# Stochastic rate constants and the equation for the mean count

A closed spherical pore of diameter $d=$ 20 nm in a porous silica film holds a model precursor vapour whose monomer A dimerises. The pore volume $V=\pi d^3/6$ is 4190 nm³, and a single molecule in it corresponds to a concentration $1/(N_{\mathrm A}V)$ of 0.396 mol/m³. The concentration can change in the pore by whole multiples of this step alone. A rate law for concentrations must therefore be translated into probabilities per unit time for the integer count $n$ of monomers.

## Conventions and result

Square brackets denote amounts of substance per volume. The rate constant $k$ is defined by the mass-action laws

$$
\begin{aligned}
\mathrm{A\to P}:&\quad \frac{d[\mathrm A]}{dt}=-k[\mathrm A],\\
\mathrm{A+B\to P}:&\quad \frac{d[\mathrm A]}{dt}=-k[\mathrm A][\mathrm B],\\
\mathrm{A+A\to P}:&\quad \frac{d[\mathrm A]}{dt}=-2k[\mathrm A]^2 .
\end{aligned}
$$

Each reaction has its own $k$. In the third law $k[\mathrm A]^2$ is the amount of reaction events per volume and time, and the factor of two counts the monomers that each event removes. If the law is written $d[\mathrm A]/dt=-k'[\mathrm A]^2$ instead, then $k'=2k$.

The stochastic rate constant $c$ is defined for specified molecules: $c\,dt$ is the probability that one given molecule (first reaction) or one given pair (second and third reactions) reacts in the interval $dt$. The propensity is the probability per unit time that any event of that reaction occurs in the volume. Angle brackets denote an average over many equally prepared pores. The results to be derived are as follows.

| Reaction | Propensity | $c$ |
|---|---|---|
| A → P | $c\,n$ | $k$ |
| A + B → P | $c\,n_{\mathrm A}n_{\mathrm B}$ | $k/(N_{\mathrm A}V)$ |
| A + A → P | $c\,n(n-1)/2$ | $2k/(N_{\mathrm A}V)$ |

For the dimerisation the mean count obeys

$$
\frac{d\langle n\rangle}{dt}=-c\,\langle n(n-1)\rangle
=-c\left(\langle n\rangle^2+\operatorname{var}(n)-\langle n\rangle\right).
$$

The first derivation follows the probability distribution of the count. The second follows individual labelled molecules and their positions, and never writes an equation for that distribution.

## First derivation: the master equation

### Propensity and master equation

Among $n$ identical monomers there are $n(n-1)/2$ unordered pairs. Each pair reacts with probability $c\,dt$, and two events in the same interval have a probability of order $dt^2$. The propensity of the dimerisation is therefore $c\,n(n-1)/2$.

Let $P_n(t)$ be the probability of finding $n$ monomers. The state $n$ is entered from $n+2$ and left towards $n-2$, so

$$
\frac{dP_n}{dt}=\frac c2(n+2)(n+1)P_{n+2}-\frac c2\,n(n-1)P_n .
$$

The loss term vanishes for $n=0$ and $n=1$, because no pair exists there. Let the initial count be bounded. All sums over $n$ are then finite and can be differentiated term by term.

### Mean count

Multiply the master equation by $n$ and sum over $n$. In the gain term set $m=n+2$:

$$
\sum_{n\ge0}n(n+2)(n+1)P_{n+2}=\sum_{m\ge2}(m-2)\,m(m-1)P_m .
$$

The sum on the right may start at $m=0$, since the factor $m(m-1)$ is zero for $m=0$ and $m=1$. Gain and loss combine to

$$
\frac{d\langle n\rangle}{dt}=\frac c2\sum_{m\ge0}\left[(m-2)-m\right]m(m-1)P_m=-c\,\langle n(n-1)\rangle .
$$

The two monomers lost per event cancel the $1/2$ of the pair count. The definition $\operatorname{var}(n)=\langle n^2\rangle-\langle n\rangle^2$ gives

$$
\langle n(n-1)\rangle=\langle n^2\rangle-\langle n\rangle=\langle n\rangle^2+\operatorname{var}(n)-\langle n\rangle ,
$$

which is the stated equation for the mean. Its form does not depend on the value of $c$.

### Matching to mass action

Identify $[\mathrm A]=\langle n\rangle/(N_{\mathrm A}V)$ and divide the mean equation by $N_{\mathrm A}V$:

$$
\frac{d[\mathrm A]}{dt}=-c\,N_{\mathrm A}V\,[\mathrm A]^2\left(1+\frac{\operatorname{var}(n)}{\langle n\rangle^2}-\frac1{\langle n\rangle}\right).
$$

Now enlarge $V$ at fixed $[\mathrm A]$. The mean $\langle n\rangle$ grows in proportion to $V$, so the last term in the bracket tends to zero. Let the relative variance $\operatorname{var}(n)/\langle n\rangle^2$ tend to zero as well. The bracket then tends to 1, and agreement with $-2k[\mathrm A]^2$ requires

$$
\lim_{V\to\infty}c\,N_{\mathrm A}V=2k .
$$

A limit alone does not fix $c$ in a small pore. The further premise is that $cV$ does not depend on $V$: in a well-mixed vapour, the chance that two given molecules meet is inversely proportional to the volume they share. With this premise the limit holds at every $V$, and

$$
c=\frac{2k}{N_{\mathrm A}V}.
$$

### The other two reactions

For A → P the propensity is $cn$ and each event removes one molecule. The master equation is

$$
\frac{dP_n}{dt}=c(n+1)P_{n+1}-c\,nP_n ,
$$

and the same shift of index gives

$$
\frac{d\langle n\rangle}{dt}=c\sum_{m\ge0}[(m-1)-m]\,mP_m=-c\langle n\rangle .
$$

Division by $N_{\mathrm A}V$ yields $d[\mathrm A]/dt=-c[\mathrm A]$, so $c=k$ at any volume and without a limit.

For A + B → P each A can pair with each B, which makes $n_{\mathrm A}n_{\mathrm B}$ pairs. The joint distribution obeys

$$
\frac{dP_{n_{\mathrm A},n_{\mathrm B}}}{dt}=c(n_{\mathrm A}+1)(n_{\mathrm B}+1)P_{n_{\mathrm A}+1,n_{\mathrm B}+1}-c\,n_{\mathrm A}n_{\mathrm B}P_{n_{\mathrm A},n_{\mathrm B}} .
$$

Multiplication by $n_{\mathrm A}$, summation over both counts and a shift of both indices by one give

$$
\frac{d\langle n_{\mathrm A}\rangle}{dt}=-c\langle n_{\mathrm A}n_{\mathrm B}\rangle=-c\left(\langle n_{\mathrm A}\rangle\langle n_{\mathrm B}\rangle+\operatorname{cov}(n_{\mathrm A},n_{\mathrm B})\right).
$$

Let the covariance divided by $\langle n_{\mathrm A}\rangle\langle n_{\mathrm B}\rangle$ tend to zero for large $V$. The mean equation then tends to $d[\mathrm A]/dt=-cN_{\mathrm A}V[\mathrm A][\mathrm B]$. Comparison with mass action, with $cV$ again independent of $V$, gives $c=k/(N_{\mathrm A}V)$.

## Second derivation: labelled molecules

### Pair hazard from a reaction kernel

Let two monomers at positions $\mathbf r$ and $\mathbf r'$ react with probability $w(\mathbf r,\mathbf r')\,dt$ in the interval $dt$. The kernel $w$ is symmetric and has the same integral seen from every position:

$$
\int w(\mathbf r,\mathbf r')\,d^3r'=\kappa .
$$

A contact kernel $w=\kappa\,\delta^3(\mathbf r-\mathbf r')$ has this property at every interior point of a pore. The constant $\kappa$ is a volume per time and belongs to the pair of species, not to the vessel.

In the pore, let the positions of the surviving molecules be independent and uniform at each instant, whatever reactions have happened before. The hazard of a given pair is the average of $w$ over both positions:

$$
c=\frac1{V^2}\int_V\!\int_V w(\mathbf r,\mathbf r')\,d^3r'\,d^3r=\frac{1}{V^2}\,\kappa V=\frac{\kappa}{V}.
$$

The inverse dependence on $V$ is a result here.

### The kernel constant from mass action

The constant $\kappa$ follows from a bulk vapour of uniform number density $\rho=N_{\mathrm A}[\mathrm A]$ whose molecules are uncorrelated. The mean number of ordered pairs with one member in $d^3r$ and the other in $d^3r'$ is $(\rho\,d^3r)(\rho\,d^3r')$. Each unordered pair appears twice in this count, so the number of events per volume and time is

$$
\frac{1}{2}\int\rho^2\,w(\mathbf r,\mathbf r')\,d^3r'=\frac{\kappa\rho^2}{2}.
$$

Mass action sets the same quantity to $N_{\mathrm A}k[\mathrm A]^2=k\rho^2/N_{\mathrm A}$. Hence

$$
\kappa=\frac{2k}{N_{\mathrm A}},\qquad c=\frac{\kappa}{V}=\frac{2k}{N_{\mathrm A}V}.
$$

For A + B → P no pair is counted twice. The event density is $\kappa_{\mathrm{AB}}\,\rho_{\mathrm A}\rho_{\mathrm B}$, and mass action sets it to $k\rho_{\mathrm A}\rho_{\mathrm B}/N_{\mathrm A}$. This gives $\kappa_{\mathrm{AB}}=k/N_{\mathrm A}$ and $c=k/(N_{\mathrm A}V)$. For A → P each molecule has hazard $c$ wherever it is. The event density $c\rho$ equals $N_{\mathrm A}k[\mathrm A]=k\rho$, so $c=k$.

### Mean count from survival indicators

Label the monomers present at $t=0$ by $i=1,\dots,N$. Let $s_i(t)=1$ if molecule $i$ is still a monomer at time $t$, and $s_i(t)=0$ if it has reacted. The count is $n=\sum_i s_i$.

Molecule $i$ can be lost by reaction with any other surviving molecule $j$. Given the history up to $t$, the probability that $i$ and $j$ react with each other in $dt$ is $c\,s_is_j\,dt$. The expected change of $s_i$ under this condition is

$$
\mathrm E[\,ds_i\mid\text{history}\,]=-c\sum_{j\ne i}s_is_j\,dt .
$$

Averaging over histories gives

$$
\frac{d\langle s_i\rangle}{dt}=-c\sum_{j\ne i}\langle s_is_j\rangle .
$$

Sum over $i$. The double sum runs over ordered pairs, so each reacting pair enters twice, once for each molecule lost. An indicator satisfies $s_i^2=s_i$, and therefore

$$
\sum_i\sum_{j\ne i}s_is_j=\Big(\sum_i s_i\Big)^2-\sum_i s_i^2=n^2-n .
$$

The result is

$$
\frac{d\langle n\rangle}{dt}=-c\,\langle n(n-1)\rangle=-c\left(\langle n\rangle^2+\operatorname{var}(n)-\langle n\rangle\right).
$$

The term $-\langle n\rangle$ removes the pairing of a molecule with itself. The propensity follows from the same indicators: the sum of $c\,s_is_j$ over unordered pairs is $c\,n(n-1)/2$.

If $N$ differs from pore to pore, the equation holds for each $N$ and is then averaged over $N$. The reaction rate of a pore that starts with $N$ monomers is bounded by $cN^2$ at all times, so a finite $\langle N^2\rangle$ permits the average and the time derivative to be interchanged.

For A + B → P, give the B molecules indicators $b_j$. The loss of an A molecule is then $d\langle s_i\rangle/dt=-c\sum_j\langle s_ib_j\rangle$, and the sum over $i$ is $-c\langle n_{\mathrm A}n_{\mathrm B}\rangle$. For A → P, $d\langle s_i\rangle/dt=-c\langle s_i\rangle$ sums to $-c\langle n\rangle$.

## The mean equation in the pore

### A fixed initial count

Let every pore start with $n_0=$ 6 monomers, a concentration of 2.38 mol/m³, and take an assumed rate constant $k=$ 10⁶ m³/(mol s). The pair hazard of the model is then $c=2k/(N_{\mathrm A}V)=$ 7.93 × 10⁵ s⁻¹. For A + B → P with the same numerical $k$ it would be 3.96 × 10⁵ s⁻¹.

Each event lowers the count by two, down to zero. With $x=ct$ the propensities of the first three states, in units of $c$, are $q_6=$ 15, $q_4=$ 6 and $q_2=$ 1. Solving the master equation from the top state downwards gives

$$
\begin{aligned}
P_6&=e^{-q_6x},\\
P_4&=\frac{q_6}{q_6-q_4}\left(e^{-q_4x}-e^{-q_6x}\right),\\
P_2&=q_6q_4\left[\frac{e^{-q_2x}}{(q_4-q_2)(q_6-q_2)}-\frac{e^{-q_4x}}{(q_4-q_2)(q_6-q_4)}+\frac{e^{-q_6x}}{(q_6-q_2)(q_6-q_4)}\right].
\end{aligned}
$$

The mean count is

$$
\langle n\rangle=6P_6+4P_4+2P_2 .
$$

At $x=0$ its slope with respect to $x$ is −30, which equals $-n_0(n_0-1)$. Mass action applied to the count $\nu=N_{\mathrm A}V[\mathrm A]$ reads $d\nu/dt=-c\nu^2$. Its initial slope with respect to $x$ is −36, and its solution is $\nu=n_0/(1+n_0x)$.

| $t$ / ns | $\langle n\rangle$ | $\operatorname{var}(n)$ | $\nu$ |
|---|---|---|---|
| 200 | 3.29 | 1.87 | 3.07 |
| 1000 | 1.19 | 1.08 | 1.04 |
| 5000 | 0.0488 | 0.0952 | 0.242 |

At the first two times the mean lies above the mass-action count, and at the third it lies below. The order reverses because the last pair disappears exponentially: for large $x$ the mean is proportional to $e^{-x}$, whereas $\nu$ approaches $1/x$.

The reversal of order between $\langle n\rangle$ and $\nu$ is shown by plotting both counts on a logarithmic scale against time, for $n_0=$ 6, $d=$ 20 nm and $k=$ 10⁶ m³/(mol s). The curves cross at $t=$ 1750 ns. Beyond the crossing the mean falls along a nearly straight line, the exponential loss of the last pair, while the mass-action curve keeps flattening.

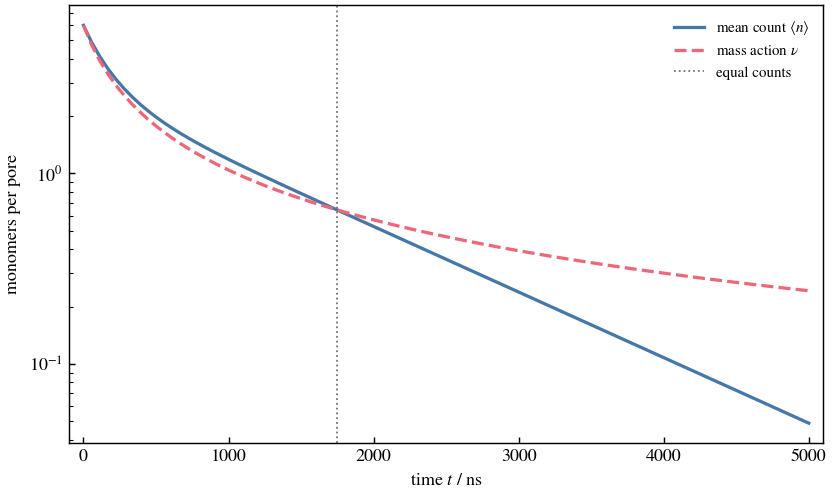

An odd initial count ends differently. Each event changes $n$ by two, so $n$ stays odd, and the propensity vanishes at $n=1$. The mean then tends to 1, while $\nu$ tends to zero.

### A Poisson initial count

The ratio $F=\operatorname{var}(n)/\langle n\rangle$ turns the mean equation into

$$
\frac{d\langle n\rangle}{dt}=-c\langle n\rangle^2\left(1+\frac{F-1}{\langle n\rangle}\right).
$$

At a given mean, the loss is slower than $c\langle n\rangle^2$ for $F<1$ and faster for $F>1$. A fixed count has $F=0$. A Poisson distribution has $F=1$, and the loss then equals the mass-action value at any volume.

This gives a check of $c$ without a large-volume limit. For pores with Poisson counts of mean $\mu$, the mean number of events per volume and time is $\tfrac{1}{2}c\mu^2/V$. With $c=2k/(N_{\mathrm A}V)$ and $\mu=N_{\mathrm A}V[\mathrm A]$ it equals $N_{\mathrm A}k[\mathrm A]^2$.

The reaction does not preserve this equality. For any polynomial $f$, the master equation gives

$$
\frac{d\langle f(n)\rangle}{dt}=\frac c2\left\langle n(n-1)\left[f(n-2)-f(n)\right]\right\rangle .
$$

For $f=n(n-1)$ the bracket is $6-4n$, and

$$
n(n-1)(6-4n)=-4n(n-1)(n-2)-2n(n-1).
$$

The Poisson averages of $n(n-1)$ and $n(n-1)(n-2)$ are $\mu^2$ and $\mu^3$. At $t=0$ therefore

$$
\frac{d\langle n(n-1)\rangle}{dt}=-2c\mu^3-c\mu^2,\qquad
\frac{d\langle n\rangle^2}{dt}=-2c\mu^3 .
$$

The pair average falls below the squared mean as soon as the reaction starts. The second time derivative of $\langle n\rangle$ at $t=0$ is $2c^2\mu^3+c^2\mu^2$, and that of the mass-action count with the same initial value is $2c^2\mu^3$. Hence

$$
\langle n\rangle-\nu=\tfrac{1}{2}c^2\mu^2t^2+O(t^3).
$$

The calculation also shows that the equation for $\langle n(n-1)\rangle$ contains the third factorial moment $\langle n(n-1)(n-2)\rangle$. The equation for the mean holds without approximation under its premises, but it is not a closed equation for $\langle n\rangle$.

## What each route assumes

**Both routes** assume a closed pore of fixed volume, an irreversible reaction, a constant $k$, and no other gain or loss of monomers, such as adsorption on the wall. Both assume that every pair of survivors has the same hazard $c$ at every time.

**The master-equation route** assumes in addition:

- The count $n$ alone determines the probability of the next event. Positions and past events do not enter.
- The product $cV$ is independent of $V$. This carries the matching from a large vessel to the pore.
- For the matching, the relative variance (for A + B → P, the relative covariance) vanishes as $V\to\infty$ at fixed concentration, throughout the time interval in which the rate laws are compared.

The equation for the mean uses the first of these premises. The other two serve to express $c$ through $k$.

**The labelled-molecule route** assumes in addition:

- The reaction is described by a pair kernel whose integral $\kappa$ is the same at every position, and the same in the pore as in the bulk vapour.
- The positions of the survivors are independent and uniform in the pore at each instant, given the reaction history. This yields $c=\kappa/V$.
- The molecules of the bulk vapour that defines $k$ are uncorrelated, so that their pair density is $\rho^2$.

This route needs neither a large-volume limit of the pore nor a separate premise about how $c$ scales with $V$. It pays for this with a statement about positions, which the master equation for $n$ does not contain.